# How large is the error of core–valence separation at the Li K edge of LiF?

## Question

I am setting up a linear-response TDDFT calculation of the Li K edge of LiF with core–valence separation (CVS): I keep the transitions that leave a hole in Li 1s and delete those that leave a hole in the valence bands. My core root lies above the valence threshold, so it sits inside the continuum that I have just deleted. How far does the deletion move the root, and what else is lost?

I would like a derivation, and numbers for this model:

- The valence continuum starts at the fundamental gap of LiF, $E_g$ = 14.2 eV (compiled value, Wing 2021).
- One singlet valence exciton lies at $E_x=E_g-E_b$, with binding energy $E_b$ = 1.6 eV (compiled value, Yang 2013).
- The CVS calculation has one core root, at an assumed energy $E_c$ = 60 eV.
- Its coupling to the valence exciton has the assumed value $V$ = 0.5 eV.
- Its squared coupling to the continuum, per unit energy, vanishes below $E_g$ and has the following assumed form above it, with assumed parameters $W$ = 2 eV and $B$ = 20 eV:

$$g(E)=\frac{2W^2}{\pi}\,\frac{\sqrt{Bx}}{(x+B)^2},\qquad x=E-E_g,\qquad \int_{E_g}^\infty g\,dE=W^2 .$$

My questions are:

**(a)** What are the general expressions for the shift and the width that CVS omits?

**(b)** What are their values in this model?

**(c)** Is second order in the coupling enough?

**(d)** What changes when the core–valence gap changes, or when a finite basis puts a valence level next to the core root?

## Answer

In your model the coupling raises the root by 29.1 meV and gives it a width of 112 meV, and CVS omits both. They are the real and imaginary parts of one function, which follows from eliminating the valence amplitudes. Since $E_c$ and the couplings are assumed, all results below belong to the model and are not measured properties of LiF.

### Premises and conventions

Take a closed-shell ground state, singlet excitations, fixed nuclei and the Tamm–Dancoff approximation. Let the kernel $f_{xc}$ be real, symmetric and independent of frequency. The variable $\omega$ is an energy, and amplitudes vary as $e^{-i\omega t/\hbar}$. The excitation energies then solve the Hermitian problem $AX=\omega X$, with

$$A_{ia,jb}=(\varepsilon_a-\varepsilon_i)\,\delta_{ij}\delta_{ab}+2\iint \phi_a^*(\mathbf r)\phi_i(\mathbf r)\left[\frac{e^2}{4\pi\varepsilon_0|\mathbf r-\mathbf r'|}+f_{xc}(\mathbf r,\mathbf r')\right]\phi_j^*(\mathbf r')\phi_b(\mathbf r')\,d^3r\,d^3r' .$$

Here $i,j$ label occupied and $a,b$ empty Kohn–Sham orbitals $\phi$, with energies $\varepsilon$. Sort the transitions by their hole into a core set $C$ and a valence set $V$. The orbital-energy term is diagonal, so the block $A_{CV}$ consists of the double integrals between a core and a valence transition density. These are the core–valence integrals, and CVS sets them to zero.

I define the shift $\Delta$ as the coupled root minus the CVS root. A positive $\Delta$ means that CVS lies too low.

### (a) Shift and width from Löwdin partitioning

In block form the eigenvalue problem is

$$\begin{pmatrix}A_{CC}&A_{CV}\\A_{VC}&A_{VV}\end{pmatrix}\begin{pmatrix}X_C\\X_V\end{pmatrix}=\omega\begin{pmatrix}X_C\\X_V\end{pmatrix}.$$

For $\omega$ outside the spectrum of $A_{VV}$, the second row gives $X_V=(\omega-A_{VV})^{-1}A_{VC}X_C$. Substitution in the first row leaves a problem in the core space:

$$\left[A_{CC}+A_{CV}(\omega-A_{VV})^{-1}A_{VC}\right]X_C=\omega X_C .$$

Now choose the basis that diagonalises each of the two diagonal blocks. From here on, $A_{vv}$ is an eigenvalue of the valence block, with all valence–valence coupling included, and $A_{cv}$ couples that eigenstate to the core eigenstate. With one core state of energy $E_c$,

$$\omega=E_c+\Sigma(\omega),\qquad \Sigma(\omega)=\sum_v\frac{|A_{cv}|^2}{\omega-A_{vv}} . \tag{1}$$

Scale all $A_{cv}$ by a factor $\lambda$, so that $\Sigma$ is of order $\lambda^2$. If $\Sigma$ is analytic near $E_c$, inserting (1) into itself gives

$$\omega=E_c+\Sigma(E_c)+\Sigma(E_c)\,\Sigma'(E_c)+O(\lambda^6). \tag{2}$$

There is no first-order term: **the CVS error of the root starts at second order in the core–valence integrals.** The signs of the denominators show that valence states below $E_c$ push the root up, while those above push it down. The ratio of the fourth-order term to the second-order term is $\Sigma'(E_c)$.

For the continuum, collect the squared couplings into a density,

$$g(E)=\sum_{v\,\in\,\text{continuum}}|A_{cv}|^2\,\delta(E-A_{vv})\equiv|A_{cv}(E)|^2 .$$

The last form refers to continuum states normalised to a delta function of energy, summed over degenerate channels. Thus $|A_{cv}(E)|^2$ has the unit eV, whereas a discrete $|A_{cv}|^2$ has the unit eV².

When $E_c$ lies in the continuum, the inverse of $\omega-A_{VV}$ needs a prescription. The same elimination at complex $z$ gives the core element of the resolvent,

$$G_{cc}(z)=\left[(z-A)^{-1}\right]_{cc}=\frac{1}{z-E_c-\Sigma(z)},$$

and the retarded response is its value at $z=\omega+i0$. The Sokhotski–Plemelj formula, $1/(y+i0)=\mathrm P(1/y)-i\pi\delta(y)$, applies for smooth $g$ and gives $\Sigma(\omega+i0)=\Delta(\omega)-i\Gamma(\omega)/2$, where

$$\Delta(\omega)=\sum_{v\,\in\,\text{bound}}\frac{|A_{cv}|^2}{\omega-A_{vv}}+\mathrm P\!\!\int\frac{g(E)\,dE}{\omega-E},\qquad \Gamma(\omega)=2\pi|A_{cv}(\omega)|^2 . \tag{3}$$

Continued from above through the real axis, $G_{cc}$ has a pole at $E_c+\Delta-i\Gamma/2$, with $\Delta$ and $\Gamma$ evaluated at $E_c$ to second order. This pole contributes to $-\mathrm{Im}\,G_{cc}/\pi$ a Lorentzian of full width $\Gamma$ at half maximum. Its contribution to the squared core amplitude decays as $e^{-\Gamma t/\hbar}$, so the lifetime is $\tau=\hbar/\Gamma$.

The indices of $A_{ia,jb}$ identify the decay. The excited electron in $a$ refills the core hole $i$, and the energy released lifts a valence electron from $j$ to $b$. This is an Auger-type process in which the excited electron participates, also called autoionisation. Final states with two valence holes are absent from the basis of single transitions, so $\Gamma$ contains no contribution from them.

### (b) The model in numbers

**The continuum integral.** First take $z$ below threshold. Put $\kappa=\sqrt{E_g-z}$ and $\beta=\sqrt B$, both in eV$^{1/2}$. The continuum part of $\Sigma$ is

$$\Sigma_{\rm cont}=-\frac{2W^2\beta}{\pi}\int_0^\infty\frac{\sqrt x\,dx}{(x+\beta^2)^2(x+\kappa^2)} .$$

Start from the simpler integral with one power of $x+\beta^2$. The substitution $x=s^2$ and partial fractions give

$$\int_0^\infty\frac{\sqrt x\,dx}{(x+\beta^2)(x+\kappa^2)}=\frac{2}{\beta^2-\kappa^2}\int_0^\infty\left[\frac{\beta^2}{s^2+\beta^2}-\frac{\kappa^2}{s^2+\kappa^2}\right]ds=\frac{\pi}{\beta+\kappa}.$$

Applying $-\partial/\partial(\beta^2)$ squares the first factor in the denominator and turns the right side into $\pi/[2\beta(\beta+\kappa)^2]$. Hence $\Sigma_{\rm cont}=-W^2/(\beta+\kappa)^2$.

Continuation through the upper half plane replaces $\kappa$ by $-ik$, where $k=\sqrt{z-E_g}$ is the principal root. With the valence exciton added,

$$\Sigma(z)=\frac{V^2}{z-E_x}-\frac{W^2}{(\beta-ik)^2}. \tag{4}$$

At $z=E_c$, write $x_c=E_c-E_g=k^2$ and multiply the numerator and denominator of the last term by $(\beta+ik)^2$. The real and imaginary parts give

$$\Delta=\underbrace{\frac{V^2}{E_c-E_x}}_{\Delta_x}+\underbrace{W^2\,\frac{x_c-B}{(x_c+B)^2}}_{\Delta_{\rm cont}},\qquad \Gamma=\frac{4W^2\sqrt{Bx_c}}{(x_c+B)^2}. \tag{5}$$

This $\Gamma$ equals $2\pi g(E_c)$, as (3) requires.

**The energies.** The valence exciton lies at $E_x$ = 12.6 eV. The core root is $E_c-E_x$ = 47.4 eV above it and $x_c$ = 45.8 eV above the continuum threshold.

**The shift.** The two contributions are

$$\Delta_x=\frac{(0.5\ \text{eV})^2}{47.4\ \text{eV}}=5.27\ \text{meV},$$

$$\Delta_{\rm cont}=(2\ \text{eV})^2\,\frac{25.8\ \text{eV}}{(65.8\ \text{eV})^2}=23.8\ \text{meV}.$$

Their sum is **$\Delta$ = 29.1 meV**. The coupled root lies at 60.029 eV, and CVS is too low by 0.049 % of $E_c$.

**The width.** The coupling density at the root is

$$g(E_c)=\frac{2\,(2\ \text{eV})^2}{\pi}\,\frac{30.3\ \text{eV}}{(65.8\ \text{eV})^2}=17.8\ \text{meV}.$$

Multiplying by $2\pi$ gives **$\Gamma$ = 112 meV**, and the lifetime is

$$\tau=\frac{\hbar}{\Gamma}=\frac{658\ \text{meV fs}}{112\ \text{meV}}=5.89\ \text{fs}.$$

The omitted width is 3.84 times the omitted shift. Because $\Delta<\Gamma/2$, the sharp CVS line falls between the half-maximum points of the broadened line that it replaces.

### (c) Checking second order

Differentiating (4), with $dk/dz=1/(2k)$, gives

$$\Sigma'(z)=-\frac{V^2}{(z-E_x)^2}-\frac{iW^2}{k(\beta-ik)^3}. \tag{6}$$

At $E_c$ its modulus is 0.00109, a pure number. The fourth-order term of (2) therefore has modulus 0.069 meV.

We can also solve (1) without expanding. For $\mathrm{Re}\,z>E_g$ the principal root $k$ is analytic across the real axis, so (4) is already the continuation on which the pole lies. Iterate $z\to E_c+\Sigma(z)$ from $z=E_c$. Near the solution each step multiplies the remaining error by about $\Sigma'$, and five steps settle all the digits shown:

| Treatment | $\mathrm{Re}\,z-E_c$ (meV) | $-2\,\mathrm{Im}\,z$ (meV) |
|---|---|---|
| CVS | 0 | 0 |
| Second order, Eq. (5) | 29.11 | 111.84 |
| Through fourth order, Eq. (2) | 29.17 | 111.79 |
| Pole of $G_{cc}$ | 29.17 | 111.79 |

Second order reproduces the shift of the pole to 0.22 % and its width to 0.048 %. Vanishing denominators inside the continuum do not spoil the expansion here: for this smooth $g$ they produce a finite principal value and the width.

### (d) The role of the gap

**Distance from the valence threshold.** Keep $V$, $W$ and $B$ fixed and evaluate (5) for three further assumed core energies:

| $E_c$ (eV) | $x_c$ (eV) | $\Delta$ (meV) | $\Gamma$ (meV) |
|---|---|---|---|
| 25 | 10.8 | −18.6 | 248 |
| 60 | 45.8 | 29.1 | 112 |
| 200 | 185.8 | 17.0 | 23.0 |
| 700 | 685.8 | 5.71 | 3.76 |

By (6) and the triangle inequality,

$$|\Sigma'(E_c)|\le\frac{V^2}{(x_c+E_b)^2}+\frac{W^2}{\sqrt{x_c}\,(x_c+B)^{3/2}} .$$

This bound falls as $x_c$ grows and is 0.0087 in the first row. In every row, therefore, the fourth-order term is less than one hundredth of the second-order term in modulus.

For $x_c\gg B$ and $x_c\gg E_b$, Eq. (5) becomes

$$\Delta\simeq\frac{V^2+W^2}{x_c},\qquad \Gamma\simeq\frac{4W^2\sqrt B}{x_c^{3/2}},$$

so both errors vanish for a deep core level. At equal couplings, the shallow edge at 60 eV has 5.1 times the shift and 30 times the width of the edge at 700 eV.

For $x_c<B$ the continuum pushes the root down, and in the first row it outweighs the upward push of the exciton. The total shift passes through zero at $E_c$ = 29.6 eV, where the width is 224 meV. A vanishing CVS shift thus does not imply a vanishing coupling.

Evaluating (5) over a continuous range of $E_c$, with $V$ = 0.5 eV, $W$ = 2 eV and $B$ = 20 eV held fixed, gives the width, the shift and the two parts of the shift plotted below. The exciton part is always positive, while the continuum part changes sign at $x_c=B$; the two cancel at $E_c$ = 29.6 eV, where the width is still not far below its maximum. For deep core levels both errors decrease, the width faster than the shift.

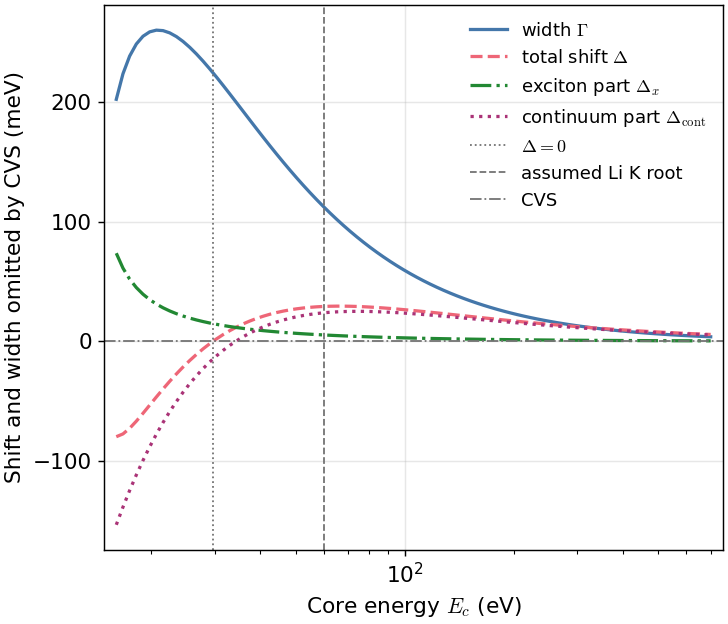

**A nearby level in a finite basis.** A finite Hermitian matrix has real eigenvalues, so each of its roots is sharp, with or without CVS. Represent a slice of continuum of assumed width $\delta E$ = 1 eV near $E_c$ by one level. To preserve the squared coupling of the slice, give it

$$u=\sqrt{g(E_c)\,\delta E}=133\ \text{meV}.$$

Place this level an assumed distance $d$ = 0.1 eV below $E_c$ and consider the pair on its own. Equation (1) for its shift $\Delta_2$ reads $\Delta_2=u^2/(d+\Delta_2)$. The root that joins $E_c$ as $u\to0$ is

$$\Delta_2=\sqrt{\frac{d^2}{4}+u^2}-\frac d2=\frac{u^2}{d}-\frac{u^4}{d^3}+\dots,$$

and the series converges for $2u<d$. Here $2u>d$. The second-order term gives 178 meV, whereas the square root gives $\Delta_2$ = 92.5 meV.

The amplitude ratio is $X_v/X_c=u/(d+\Delta_2)=\Delta_2/u$. The valence weight of the root is then $\Delta_2/(2\Delta_2+d)$, or 32.5 %.

The shift from this single level is 3.18 times the shift $\Delta$ of the continuum model, and it changes sign if the level is placed the same distance above $E_c$. The difference between a full and a CVS root in a finite basis therefore depends on where the discrete valence levels fall. The continuum shift and width follow from the smooth density $g(E)$ through Eq. (3).